Two Li-6 atoms in a box: the contact shift beyond weak coupling

Premises. Two identical fermions of mass M, with two internal states treated as spin ½, move in one dimension between hard walls at 0 and L. They interact through V = gδ(x₁ − x₂), with g > 0 independent of spin. The orbitals are φₙ = √(2/L) sin(nπx/L), and levels are labelled (n,m) with n ≥ m. The singlet has a symmetric space state, the triplet an antisymmetric one.

(a) Where does weak coupling enter?

For a = φₙ and b = φₘ with n > m, the states [a(x₁)b(x₂) ± b(x₁)a(x₂)]/√2 give ⟨V⟩ = J ± K. The delta function makes the direct and exchange integrals equal:

J = K = g∫|a|²|b|² dx = g/L.

The singlet shifts by E₁ = 2g/L, the triplet by zero. For n = m the single state a(x₁)a(x₂) is a singlet, with E₁ = g∫|a|⁴ dx = 3g/(2L).

Weak coupling enters when ⟨V⟩ in the unperturbed state is taken as the shift. The triplet does not need this assumption: it vanishes at x₁ = x₂, so Vψ = 0 for every g.

(b) Solve for the singlet without the assumption.

Define γ = MgL/ħ², ξ = (x₁ + x₂)/(2L) and η = (x₁ − x₂)/(2L). By symmetry it suffices to treat η > 0. Integrating the Schrödinger equation across η = 0 gives ∂ψ/∂η = γψ at η = 0⁺. The walls lie at ξ = η and ξ = 1 − η. Take

ψ = f(u,ξ)f(v,η) − f(v,ξ)f(u,η),
f(w,y) = cos[wy − arctan(γ/w)].

This solves the free equation with

E = ħ²(u² + v²)/(4ML²).

It meets the contact condition because ∂f/∂y = γf at y = 0, and it vanishes at ξ = η. If w is the positive root of

w = Nπ + 2 arctan(γ/w), N = 0, 1, 2, …, (1)

then f(w,1 − y) = (−1)ᴺf(w,y). Hence ψ also vanishes at the other wall when u and v belong to integers N of equal parity. Choosing N = n + m for u and N = n − m for v recovers the singlet (n,m) as γ → 0.

(c) Find the first correction.

For N ≥ 1, iterating (1) gives w = Nπ + 2γ/(Nπ) − 4γ²/(Nπ)³ + O(γ³), so

w² = N²π² + 4γ − 4γ²/(N²π²) + O(γ³).

For N = 0, (1) reads γ = w tan(w/2) = w²/2 + w⁴/24 + …, so

w² = 2γ − γ²/3 + O(γ³).

In E, the linear terms reproduce part (a). The quadratic terms are

n = m: E₂ = −(Mg²/ħ²)[1/12 + 1/(4π²n²)],
n > m: E₂ = −(Mg²/(π²ħ²))[1/(n + m)² + 1/(n − m)²].

Both are negative and independent of L. The singlet–triplet splitting becomes 2J + E₂, smaller than 2J. The ratio |E₂|/E₁ is largest for (1,1), where it equals γ[1/18 + 1/(6π²)].

(d) Evaluate it for Li-6.

Take M = 6.015 amu, with assumed model parameters L = 1000 nm and g/(hL) = 1000 Hz. Then γ = 0.595, and the model's singlet shifts, divided by h, are:

Level (1,1): first order 1500 Hz; correction -64.7 Hz; full shift from (1), 1437.2 Hz.

Level (2,1): first order 2000 Hz; correction -67.0 Hz; full shift from (1), 1934.4 Hz.

The correction lowers the first-order shifts by 4.3% and 3.3%, respectively. In both levels all higher orders together amount to less than a tenth of |E₂|. The triplet remains unshifted.

The full shift of level (1,1) bends below the first-order line E₁ as γ grows; E₁ + E₂ follows it further, but then falls too low and turns over near γ = 6.9, while the full shift keeps rising. The shifts are divided by h and plotted against γ, with g varied at fixed M = 6.015 amu and L = 1000 nm. The vertical line marks the example, γ = 0.595, where the three curves still lie close together.

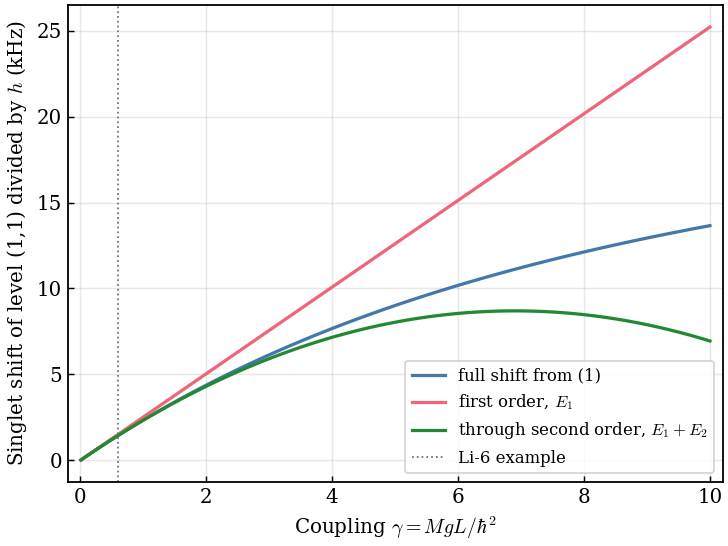

